# Selectivity decay for a pure nucleation delay

## Statement

Two areas of a substrate, the growth area G and the non-growth area N, receive the same sequence of atomic layer deposition cycles. The number of completed cycles is $n$, and the film thicknesses on the two areas are $h_G(n)$ and $h_N(n)$. For $n\ge 1$ the selectivity is defined as

$$S(n)=\frac{h_G-h_N}{h_G+h_N}. \tag{1}$$

With this convention $S=1$ means that N carries no film, and $S=0$ means that both areas carry the same thickness.

**Premises.**

1. *Independent areas.* Each area is uniform and free of film at $n=0$. No material passes from one area to the other, and none is removed during deposition.
2. *Thickness as a measure of amount.* The thickness on an area is the number of deposited formula units per unit area divided by the number density $\rho$ of the film. The density is the same on both areas.
3. *Equal steady growth.* The half-reactions are self-limiting and saturated, so that each cycle in which an area grows adds the same number $q>0$ of formula units per unit area, on G and on N alike. The growth per cycle is $g=q/\rho$.
4. *Pure delay.* G grows from the first cycle on. N takes up nothing in cycles $1,\dots,d$ and grows in every cycle from $d+1$ on. The delay $d$ is a positive integer.

**Result.** Under premises 1–4 the selectivity is independent of $g$ and equals

$$S(n)=\begin{cases}1, & 1\le n\le d,\\[4pt] \dfrac{d}{2n-d}, & n\ge d.\end{cases} \tag{2}$$

For a target $S^\ast$ with $0<S^\ast\le 1$, the requirement $S(n)\ge S^\ast$ is equivalent to $n\le n^\ast$, where

$$n^\ast=\frac{d\,(1+S^\ast)}{2S^\ast}. \tag{3}$$

The largest whole number of cycles that meets the target is $n_{\max}=\lfloor n^\ast\rfloor$. The thicknesses at $n^\ast$ are

$$h_G^\ast=gd\,\frac{1+S^\ast}{2S^\ast},\qquad h_N^\ast=gd\,\frac{1-S^\ast}{2S^\ast}. \tag{4}$$

Here $\lfloor x\rfloor$ is the largest integer not above $x$, and $\lceil x\rceil$ will denote the smallest integer not below $x$. At non-integer $n$ the thicknesses are defined by linear interpolation between successive cycles, and $S$ is formed from them by (1).

## Proof

### Step 1. The two thicknesses

By premise 1 the amount on each area after $n$ cycles is the sum of what the individual cycles have added to that area. On G each of the $n$ cycles adds $q$. Division by $\rho$, as premise 2 prescribes, gives

$$h_G(n)=\frac{1}{\rho}\sum_{j=1}^{n}q=gn. \tag{5}$$

On N the first $d$ terms of the sum vanish by premise 4. For $n>d$ the remaining terms run from $j=d+1$ to $j=n$. There are $n-d$ of them, and each equals $q$ by premise 3. Hence

$$h_N(n)=\begin{cases}0, & n\le d,\\ g\,(n-d), & n\ge d.\end{cases} \tag{6}$$

Both expressions are linear between successive integers, because $d$ is an integer. They therefore hold for the interpolated thicknesses as well. Since $h_G>0$ and $h_N\ge0$ for $n\ge1$, the denominator of (1) is positive and $S$ is defined throughout this range.

### Step 2. The two branches of the selectivity

For $1\le n\le d$, equation (6) gives $h_N=0$, so that $S=h_G/h_G=1$. For $n\ge d$ the difference and the sum of the thicknesses are

$$h_G-h_N=gn-g(n-d)=gd, \tag{7}$$

$$h_G+h_N=gn+g(n-d)=g\,(2n-d). \tag{8}$$

In the quotient of (7) and (8) the factor $g$ cancels and leaves $S=d/(2n-d)$. At $n=d$ this expression equals $d/d=1$, so the two branches join continuously. This proves (2).

Equations (7) and (8) also identify the cause of the decay. The lead of G over N stays at the value $gd$ gained during the delay, while the sum by which it is divided grows by $2g$ in every further cycle.

### Step 3. Monotonic decay

For $n>d$, differentiation of (2) gives

$$\frac{dS}{dn}=-\frac{2d}{(2n-d)^2}=-\frac{2S^2}{d}<0. \tag{9}$$

The selectivity thus decreases strictly after the delay. The magnitude of the slope is greatest immediately after $n=d$, where it tends to $2/d$. At large $n$,

$$\lim_{n\to\infty}nS(n)=\lim_{n\to\infty}\frac{d}{2-d/n}=\frac d2, \tag{10}$$

so $S$ tends to zero as $d/(2n)$. Being continuous and strictly decreasing from 1 towards 0, the second branch takes each value in the interval $0<S\le1$ at exactly one $n\ge d$.

### Step 4. The crossing of the target

For $n\ge d$ the quantity $2n-d$ is positive, and $S^\ast$ is positive by hypothesis. Multiplying or dividing by them preserves the direction of an inequality:

$$\frac{d}{2n-d}\ge S^\ast
\iff 2n-d\le\frac{d}{S^\ast}
\iff n\le\frac d2\left(1+\frac1{S^\ast}\right)=n^\ast .$$

Equality holds at $n=n^\ast$. The distance of this point from the end of the delay is

$$n^\ast-d=d\,\frac{1-S^\ast}{2S^\ast}\ge0, \tag{11}$$

so the crossing lies on the branch that was used to find it. On the first branch, $S=1\ge S^\ast$ and $n\le d\le n^\ast$ are both true. The equivalence of $S(n)\ge S^\ast$ and $n\le n^\ast$ therefore holds for all $n\ge1$, which proves (3). For $S^\ast=1$ it gives $n^\ast=d$, the last cycle of the delay.

### Step 5. Whole cycles and thicknesses

The integers that satisfy $n\le n^\ast$ are those up to $\lfloor n^\ast\rfloor$. It follows that

$$S(n_{\max})\ge S^\ast>S(n_{\max}+1).$$

Inserting (3) in (5) gives $h_G^\ast$, and inserting (11) in (6) gives $h_N^\ast$. These are the expressions (4), and their difference is $gd$, as (7) requires. Because $0\le n^\ast-n_{\max}<1$, each thickness after $n_{\max}$ cycles falls short of its value in (4) by less than $g$. This completes the proof.

## Consequences

**Scaling with the delay.** With $x=n/d$ the second branch of (2) reads $S=1/(2x-1)$, so curves for different delays coincide when plotted against $n/d$. The selectivity is $1/2$ at $n=3d/2$ and $1/3$ at $n=2d$. By (11), the number of cycles gained beyond the delay by accepting $S^\ast<1$ is the fraction $(1-S^\ast)/(2S^\ast)$ of the delay, before rounding to whole cycles.

**Delay needed for a given thickness.** A thickness of at least $H>0$ on G takes $n_H=\lceil H/g\rceil$ cycles. Since $S$ does not increase with $n$, this thickness is compatible with the target precisely when $n_H\le n^\ast$. Solving this inequality for $d$ with (3) gives the smallest sufficient delay,

$$d_{\min}=\left\lceil\frac{2S^\ast}{1+S^\ast}\,n_H\right\rceil . \tag{12}$$

**Recovering the delay from the selectivity.** For $n>d$, equation (2) can be rearranged to

$$\frac1S=\frac{2n}{d}-1,\qquad d=\frac{2nS}{1+S}. \tag{13}$$

A plot of $1/S$ against $n$ is then a straight line with slope $2/d$ and extrapolated intercept $-1$. A single value with $0<S<1$ at known $n$ determines $d$, and premises 1–4 require all such values to give the same $d$.

**Clearing the non-growth area.** Suppose that a final etch removes equal thicknesses from both areas and stops when N is clear. After $n\ge d$ cycles it must remove $h_N$, and by (7) it leaves $gd$ on G. Cycles beyond the delay then add nothing to the thickness that remains.

## The role of premises 3 and 4

Dividing the numerator and denominator of (1) by $h_G$ expresses the selectivity through the thickness ratio $w=h_N/h_G$:

$$S=\frac{1-w}{1+w},\qquad w=\frac{1-S}{1+S}. \tag{14}$$

Since $dS/dw=-2/(1+w)^2<0$, the target is equivalent to $w\le k$, where $k=(1-S^\ast)/(1+S^\ast)$.

### Unequal steady growth

Let premise 3 be changed so that N grows by $rg$ per cycle after the delay, with $r>0$, while G still grows by $g$. For $n\ge d$ the summation of Step 1 gives $h_N=rg(n-d)$ and $w=r(1-d/n)$. Equation (14) then yields

$$S=\frac{(1-r)\,n+rd}{(1+r)\,n-rd},\qquad \lim_{n\to\infty}S=\frac{1-r}{1+r}. \tag{15}$$

The ratio $w$ rises towards $r$ and stays below it. If $r\le k$, the target is met at every $n$. If $r>k$, the equation $r(1-d/n)=k$ has the solution

$$n_r^\ast=\frac{rd}{r-k}. \tag{16}$$

For $r=1$ one has $1-k=2S^\ast/(1+S^\ast)$, and (16) reduces to (3). By (15), the limit $S\to0$ in (10) is a consequence of the equal steady growth on the two areas.

### Gradual onset

Now keep the steady growth equal, but let cycle $j$ add $\theta_j q$ on N, with $0\le\theta_j\le1$. Define the deficit after $n$ cycles as

$$D_n=\sum_{j=1}^{n}(1-\theta_j),$$

and require $D_n\to d$ as $n\to\infty$. Summation gives $h_N=g(n-D_n)$, which approaches the same straight line $g(n-d)$ as the pure delay. Together with (5) this gives, at whole $n$,

$$S=\frac{D_n}{2n-D_n}. \tag{17}$$

Each term of the deficit is at most 1, so $D_n\le n$. Each term is non-negative, so $D_n\le d$. At fixed $n$, expression (17) increases with $D_n$, because its derivative is $2n/(2n-D_n)^2>0$. Consequently

$$S\le\frac{\min(n,d)}{2n-\min(n,d)}, \tag{18}$$

and the right-hand side is (2). Among all onsets of this class with the same total deficit $d$, the pure delay therefore has the highest selectivity at every cycle. None of them meets the target beyond $n^\ast$.

One member of the class is the geometric onset $\theta_j=1-p^j$ with $p=d/(d+1)$. The geometric series gives

$$D_n=\frac{p\,(1-p^n)}{1-p}=d\,(1-p^n), \tag{19}$$

which tends to $d$ as required. Here $w$ is the mean of the first $n$ terms of the increasing sequence $\theta_j$. It thus increases with $n$, and by (14) the selectivity falls from each cycle to the next.

## Numerical illustration

Consider a model of ZnO deposition from diethylzinc and water, with a gate oxide as G and a hydrophobic polymer mask as N, for which premises 1–4 are assumed. The assumed uptake is $q$ = 8 Zn atoms per nm² per cycle, and the assumed delay on the polymer is $d$ = 60 cycles. The film is assumed to have the density of bulk wurtzite ZnO. The results below are those of this model.

The room-temperature lattice constants are $a$ = 3.25 Å and $c$ = 5.207 Å (compiled values, arXiv:1206.3780). The hexagonal wurtzite cell has the volume $V=\tfrac{\sqrt3}{2}a^2c$ and contains two formula units. This gives $V$ = 47.6 Å³ and $\rho=2/V$ = 42.0 nm⁻³. The growth per cycle is $g=q/\rho$ = 0.191 nm, and the lead built up during the delay is $gd$ = 11.4 nm.

For the target $S^\ast$ = 0.9, equation (3) gives $n^\ast$ = 63.33, which exceeds the delay by 5.56 % of its length. By (4), the thicknesses at the crossing are 12.1 nm on the oxide and 0.635 nm on the polymer. The last whole cycle that meets the target is $n_{\max}$ = 63.

In the table the thicknesses and the first selectivity column follow from (5), (6) and (2). The last column follows from (17) and (19) for a geometric onset with the same $d$.

| $n$ | $h_G$ (nm) | $h_N$ (nm), pure delay | $S$, pure delay | $S$, geometric onset |
|---|---|---|---|---|
| 30 | 5.72 | 0 | 1 | 0.642 |
| 60 | 11.43 | 0 | 1 | 0.459 |
| 63 | 12.00 | 0.57 | 0.909 | 0.445 |
| 64 | 12.19 | 0.76 | 0.882 | 0.441 |
| 105 | 20.00 | 8.57 | 0.400 | 0.308 |
| 180 | 34.29 | 22.86 | 0.200 | 0.188 |

The pure delay passes the target between cycles 63 and 64. The geometric onset lies below it in every row, in accordance with (18), and meets the target up to cycle 5.

The number of cycles $n$ runs from 1 to 180 in the plot, which compares the selectivity (2) of the pure delay with that of the geometric onset, (17) with (19), both for $d$ = 60 cycles. The pure delay holds $S=1$ up to $n=d$ and then falls steeply, crossing the target $S^\ast$ = 0.9 at $n^\ast$ = 63.33. The geometric onset loses selectivity from the first cycle on and approaches the pure-delay curve from below at large $n$, as $D_n$ tends to $d$.

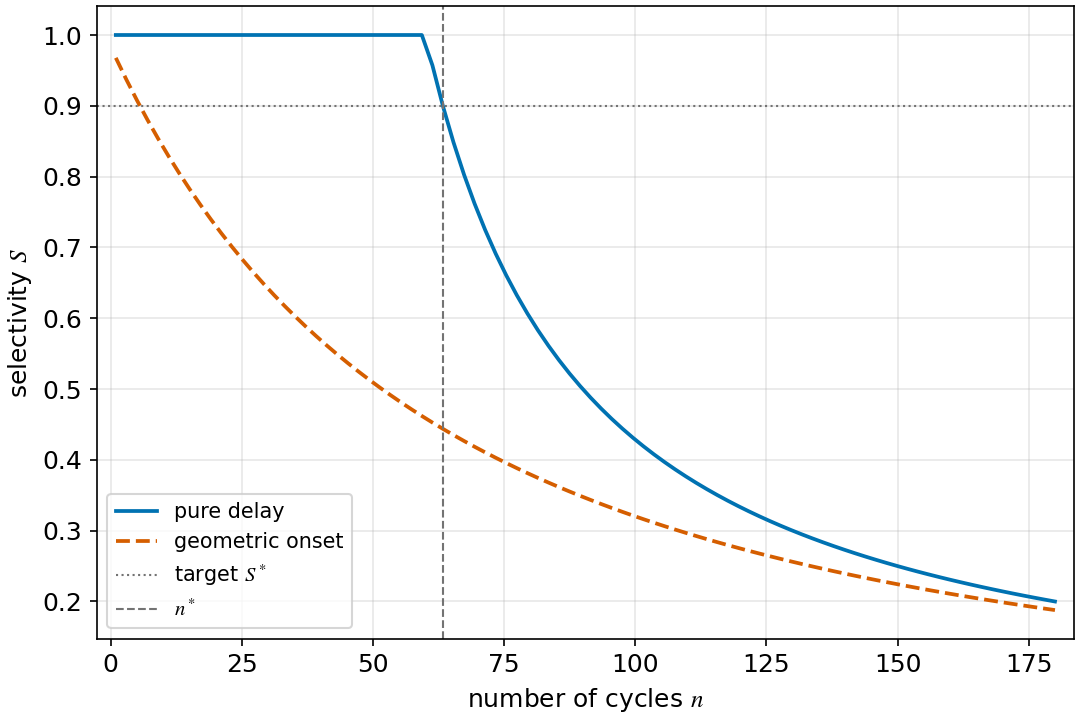

A film of at least $H$ = 20 nm on the oxide takes $n_H$ = 105 cycles. With the assumed delay the selectivity has by then fallen to 0.400, below the target. By (12), reaching this thickness with $S\ge S^\ast$ requires a pure delay of at least 100 cycles on the polymer, and at that delay the selectivity after 105 cycles is 0.909.